Phosphine plasma doping: which way does the surface dopant fraction move when I change a setting, and when does a film grow?

I dope a semiconductor wafer from a plasma of phosphine diluted to 1 percent in hydrogen. The wafer is pulsed to a negative bias of 1 kV at a duty cycle of 20 percent, and a run lasts 60 s. The ions bring phosphorus in, but they also sputter it out again. What happens to the phosphorus fraction at the surface, and to the retained dose, if I make one of these changes at a time?

1. Double the phosphine fraction.
2. Double the bias.
3. Halve the duty cycle.
4. Make the host material sputter twice as easily.
5. Run twice as long.

For each I would like an argument for the sign and then a number. Which of these settings, pushed far enough, replaces erosion of the wafer by growth of a phosphorus film?

Answer

All five responses follow from one balance. If q dopant atoms arrive and stick per incident ion, and each ion sputters y_D·c dopant atoms from a surface with dopant fraction c, then a steadily eroding surface has c = q/y_D. For q > y_D there is no eroding steady state, and a dopant film grows. To predict the response of the steady fraction, ask what the change does to q and what it does to y_D. The dose also depends on the thickness of the mixed surface layer and on the ion fluence.

Premises

Write x for the phosphine fraction of the gas, V for the magnitude of the bias, δ for the duty cycle and t for the run time. Your settings x₀, V₀, δ₀ and t₀ are the reference point. Every other parameter is an assumed round value for a model plasma and a model host, so the numbers below are results for that model, under premises (a) to (e).

(a) Ion flux. During a pulse, singly charged ions arrive with the energy of the full bias. Their flux has the assumed value Γ_i = 10¹⁶ cm⁻² s⁻¹, independent of x, V and δ. Between pulses none arrive. The ion fluence, the count of ions per unit area, is Φ = δΓ_i·t.

(b) Ion composition. A fraction f of the ions carry one phosphorus atom each, which sticks. The rest are hydrogen ions; hydrogen is not retained and is not counted among the atoms of the solid. The odds f/(1 − f) are k times the odds x/(1 − x) in the gas, with an assumed k = 3. Hence

f = kx/(1 − x + kx).

(c) Neutrals. Neutral fragments of phosphine deliver a sticking flux Γ_n of phosphorus atoms, both during and between pulses. It is proportional to x and independent of V, δ and c, with the assumed value 4 × 10¹³ cm⁻² s⁻¹ at x₀. The supply per ion is then

q = f + r,  with r = Γ_n/(δΓ_i).  (1)

(d) Sputtering. On average an ion removes y_D·c dopant atoms and y_S(1 − c) host atoms. Sputtered atoms do not return, and there is no other loss. The dopant yield is the mean over the two kinds of ion:

y_D = g(V)·[(1 − f)Y_H + f·Y_P],  (2)

g(V) = (√V − √V_t)/(√V₀ − √V_t)  for V > V_t.

The assumed yields at V₀ are Y_H = 0.1 for a hydrogen ion and Y_P = 1.5 for a phosphorus-bearing ion. The form of g is assumed too, with a sputtering onset at V_t = 25 V. The host yield is y_S = βy_D, with an assumed β = 0.7.

(e) Mixed layer. The ions keep a surface layer of thickness d uniform in composition, and all arriving dopant enters this layer. Nothing diffuses out of it into the wafer, which starts undoped. Host, mixture and film share the assumed atom density n = 5 × 10²² cm⁻³, so the layer holds N = nd atoms per unit area. Its thickness is d = d₀(V/V₀)^m, with the assumed values d₀ = 3 nm and m = 2/3.

The balance and the threshold

The net number of atoms that the solid loses per ion is

w = y_D·c + y_S(1 − c) − q.  (3)

If w > 0 the surface recedes. The layer keeps its N atoms by taking in w atoms per ion from below. When that material is undoped, it adds nothing to the dopant count, and

N·dc/dΦ = q − y_D·c.  (4)

If w < 0 the surface advances. The layer then leaves −w atoms per ion buried beneath it, a fraction c of them dopant. This adds the term wc to the dopant balance, and inserting (3) lets the sum factorise:

N·dc/dΦ = q − y_D·c + wc = (1 − c)(y_S − w).  (5)

Now look for steady states. A surface that recedes steadily is consuming undoped wafer, so (4) applies. Setting it to zero and putting the result into (3) gives

c_s = q/y_D,  w = y_S(1 − c_s).  (6)

This w is positive when q < y_D and in no other case. For q > y_D, equation (6) would demand c_s > 1: even a surface of pure dopant loses fewer dopant atoms than it receives.

An advancing surface obeys (5), where y_S − w is positive because w is negative. Its steady state must therefore have c = 1. There w = y_D − q, which is negative when q > y_D and in no other case. The two regimes thus exclude each other and meet at the threshold q = y_D, where c = 1 and the surface stands still.

Above the threshold the film state is in fact reached. The right sides of (4) and (5) are both positive for c < 1, so c climbs towards 1. Since w is linear in c and negative at c = 1, it stays negative once it has turned negative, and buried material is not uncovered again.

Multiplying the atoms lost or gained per ion by the mean ion flux δΓ_i and dividing by n gives the steady speeds:

erosion, q < y_D:  v = δΓ_i·β(y_D − q)/n,
film growth, q > y_D:  v_film = δΓ_i(q − y_D)/n.  (7)

A run of finite length

Suppose that q is below both y_D and y_S. Then w is positive at c = 0 and at c = c_s, and by linearity everywhere between, so (4) holds from the first ion on. Its solution from c = 0 is c = c_s(1 − e^(−u)), with u = y_D·Φ/N. No dopant is buried, so the retained dose per unit area is

D = Nc = D_s(1 − e^(−u)),  with D_s = Nq/y_D.  (8)

Both inequalities hold at the reference point and after each of your five changes.

Logarithmic differentiation of (6) and (8) gives the two rules of response:

d ln c_s = d ln q − d ln y_D,  (9)

d ln D = d ln q + a·d ln Φ − (1 − a)(d ln y_D − d ln N),  (10)

where a = u/(e^u − 1). The series 1/a = 1 + u/2 + u²/6 + … shows that a falls from 1 to 0 as u grows. In the limit of a short run the dose is the supply qΦ, and in the limit of a long run it is D_s, which does not contain the fluence.

For a setting p, I call S = ∂ln c_s/∂ln p the sensitivity. A small relative change ε in p changes c_s by the relative amount Sε. For a doubling I will quote 2^S as a first estimate and then evaluate (6) in full.

The reference point

Phosphorus-bearing ions make up f = 0.0294 of the ion flux, and the neutrals add r = 0.0200 atoms per ion, so q = 0.0494. The yields are y_D = 0.141 and y_S = 0.0988. Therefore

c_s = 0.350,

and the steady erosion speed is 0.0257 nm/s.

The layer holds N = 1.50 × 10¹⁶ cm⁻², which makes the steady dose D_s = 5.25 × 10¹⁵ cm⁻². The time constant of the approach is τ = N/(y_D·δΓ_i) = 53.1 s. Your run delivers Φ = 1.20 × 10¹⁷ cm⁻², so u = t/τ = 1.13 and a = 0.539. It ends with c = 0.237 and D = 3.55 × 10¹⁵ cm⁻², which is 60 percent of the phosphorus that stuck.

1. Doubling the phosphine fraction

Reasoning. More phosphine raises both terms of q. It also replaces hydrogen ions by phosphorus-bearing ions, which have the larger yield, so y_D rises too. Expect c_s to rise, but less than in proportion.

To confirm the sign, differentiate the odds relation in (b). This gives ∂ln f/∂ln x = λ with λ = (1 − f)/(1 − x), which is below 1 because k > 1. From (1) and (2) at V₀,

∂ln q/∂ln x = (λf + r)/q,
∂ln y_D/∂ln x = λf(Y_P − Y_H)/y_D.

The first is a weighted mean of λ and 1. The second lies between 0 and λ, because y_D = Y_H + f(Y_P − Y_H). Their difference S therefore lies between 0 and 1.

Calculation. The two slopes are 0.988 and 0.286, so S = 0.702 and the first estimate is a factor of 1.63. In full, doubling x gives q = 0.0977 and y_D = 0.181. The steady fraction becomes c_s = 0.540, a factor of 1.54. The margin y_D − q shrinks, and the erosion speed falls by 9.5 percent.

The dose after your run rises by the factor 1.74. It responds more strongly than c_s because in (10) the opposing rise of y_D enters with the weight 1 − a. To recover the original dose, solve (8) for the time: the run must be cut to 23.9 s, less than half its former length.

Threshold. Write r = ρx, where ρ = 2. Setting q = y_D and multiplying by 1 − x + kx gives

ρ(k − 1)x² + (k + ρ + Y_H − kY_P)x − Y_H = 0.

The product of the roots is negative, so there is one positive root, x* = 10 percent. A richer mixture deposits a film. At 20 percent phosphine, for instance, q = 0.829 exceeds y_D = 0.700, and (7) gives a growth speed of 0.0514 nm/s.

This threshold is due to the neutrals. With r = 0, the fraction c_s = f/[Y_H + f(Y_P − Y_H)] increases with f up to 1/Y_P = 0.667 in pure phosphine. Since Y_P > 1, the ions by themselves would not grow a film at any dilution at this bias.

2. Doubling the bias

Reasoning. The supply (1) does not contain V, while the yield (2) increases with V. The surface fraction must fall. The steady dose D_s = Nc_s is subject to two opposing effects, because the layer becomes poorer but also thicker.

Define η = d ln g/d ln V. From the form of g,

η = 1/[2(1 − √(V_t/V))].

Then S = −η, and ∂ln D_s/∂ln V = m − η. The dose rises if the thickness grows faster with bias than the yield does.

Calculation. At V₀, η = 0.594, so the first estimate is a factor of 0.663 on c_s. In full, g(2V₀) = 1.49 and c_s = 0.235, a factor of 0.670. The erosion speed rises by the factor 1.76.

The layer thickens by the factor 2^m = 1.59, and m − η = 0.0728 is positive. The steady dose therefore rises, by 6.4 percent, and the dose after your run rises by 2.8 percent. Surface fraction and retained dose move in opposite directions.

The sign of the dose response depends on the assumed m. Since η > 1/2, the choice m = 1/2 reverses it: the same doubling would then lower D_s by 5.2 percent.

Threshold. Lasting film growth lies towards lower bias. It begins where g has dropped to the reference value of c_s, written c_s0:

√V* = √V_t + c_s0(√V₀ − √V_t).

This gives V* = 205 V. Between V_t and V* a film grows.

The role of the hydrogen ions can be isolated by changing premise (d) so that their yield stays at Y_H and g multiplies the term f·Y_P alone. The sensitivity becomes S = −ση, where σ = f·Y_P/y_D = 0.312 is the share of dopant sputtering done by phosphorus-bearing ions. Doubling the bias then lowers c_s by 13 percent instead of 33 percent. In that variant (1 − f)Y_H = 0.0971 exceeds q by itself, so lowering the bias towards V_t does not reach the threshold.

3. Halving the duty cycle

Reasoning. The energy and composition of the ions stay the same, and so does y_D. The neutrals keep arriving between pulses, so each ion now has twice as many of them to remove. Thus q rises and c_s rises with it. The ion term f is unaffected, and the sensitivity is minus the neutral share of the supply: S = −r/q.

Calculation. The neutral share is r/q = 0.405. Halving δ turns q = f + r into f + 2r, so c_s grows by the factor 1 + r/q, to 0.492. The erosion speed drops to 0.391 of its former value, since both the mean ion flux and the margin y_D − q fall. Halving Γ_i at fixed Γ_n has the same effect, because (1) and (7) contain δ and Γ_i through their product.

For the dose you must say what ends the run. If it ends at a fixed ion count, it now lasts twice as long and u is unchanged. The dose follows q and rises by 40 percent.

If it ends at a fixed time, Φ is proportional to δ, and (10) gives

∂ln D/∂ln δ = a − r/q = 0.135.

This is positive, so a lower duty cycle now means a lower dose. The full formula (8), with u halved, gives a fall of 10 percent. The surface is heading for a higher steady fraction but covers less of the way there.

Because a decreases with run time, this slope changes sign where a = r/q, at u = 1.60 or t = 85.0 s. A timed run of that length is insensitive to the duty cycle to first order, and in a longer one a small reduction of δ raises the dose.

Threshold. Solving f + Γ_n/(δΓ_i) = y_D gives

δ* = Γ_n/[Γ_i(y_D − f)] = 3.58 percent.

Below this duty cycle a film grows, with the gas mixture and the bias unchanged.

4. Doubling the host yield

Reasoning. Here β doubles at fixed y_D. The host yield is absent from (4), so the predicted response of both c and D is zero. The reason shows in the host balance: the layer takes in w host atoms per ion from below and loses y_S(1 − c) at the top. By (3) the difference is y_D·c − q. Every additional host atom sputtered is replaced by one more from the wafer, and the composition is unaffected.

Calculation. The steady fraction stays at 0.350 and the dose at 3.55 × 10¹⁵ cm⁻². By (7) the steady erosion speed doubles, to 0.0514 nm/s, so the same doping consumes more of the wafer. The threshold q = y_D does not move.

If instead both yields are doubled at fixed q, equation (6) halves c_s. An increase in erosion speed therefore does not by itself tell you how the surface fraction has changed; you need to know which yield increased.

5. Doubling the run time

Reasoning. Neither q nor y_D depends on t, so c_s and the distance to the threshold stay fixed. The dose moves closer to D_s. By (10) its logarithmic slope with respect to time is a, which lies between 0 and 1, so the dose rises by less than a factor of 2.

Calculation. From (8),

D(2t)/D(t) = (1 − e^(−2u))/(1 − e^(−u)) = 1 + e^(−u) = 1.32.

Twice the ion count buys 32 percent more dose. No extension of the run can add more than 48 percent, because D is bounded by D_s.

The responses side by side

Each line gives the factors, relative to the reference point, on the steady fraction c_s, on the dose D at the end of the run and on the steady erosion speed v.

Phosphine doubled:  c_s × 1.54,  D × 1.74,  v × 0.905
Bias doubled:  c_s × 0.670,  D × 1.03,  v × 1.76
Duty cycle halved, same ion count:  c_s × 1.40,  D × 1.40,  v × 0.391
Duty cycle halved, same time:  c_s × 1.40,  D × 0.896,  v × 0.391
Host yield doubled:  c_s × 1,  D × 1,  v × 2
Run time doubled:  c_s × 1,  D × 1.32,  v × 1

The first three lines share the ion count of the reference run and give three different doses, so counting ions fixes the dose when q and y_D/N are held fixed as well.

To cross from steady erosion to lasting film growth, q/y_D must grow by the factor 2.86 from the reference point. In this model three of your five settings can do that, each acting alone: a phosphine fraction above 10 percent, a bias below 205 V, or a duty cycle below 3.58 percent. The host yield and the run time do not enter q/y_D and leave the threshold where it is.

Compared factor for factor, lowering the bias or the duty cycle reaches film growth sooner than raising the phosphine fraction does. The plot shows the steady surface fraction when x is multiplied by a factor s, or V or δ is divided by it, with the other settings held at the reference point. The curves cross at c_s = 0.350 and reach 1 at s = 4.88 for the bias, 5.59 for the duty cycle and 10 for the phosphine; beyond these values the surface is pure phosphorus and a film grows.

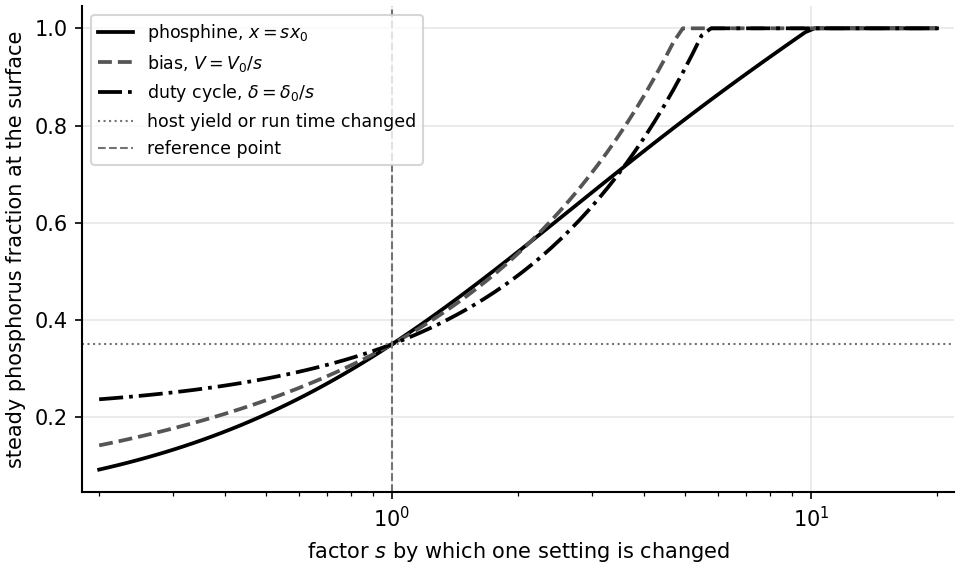

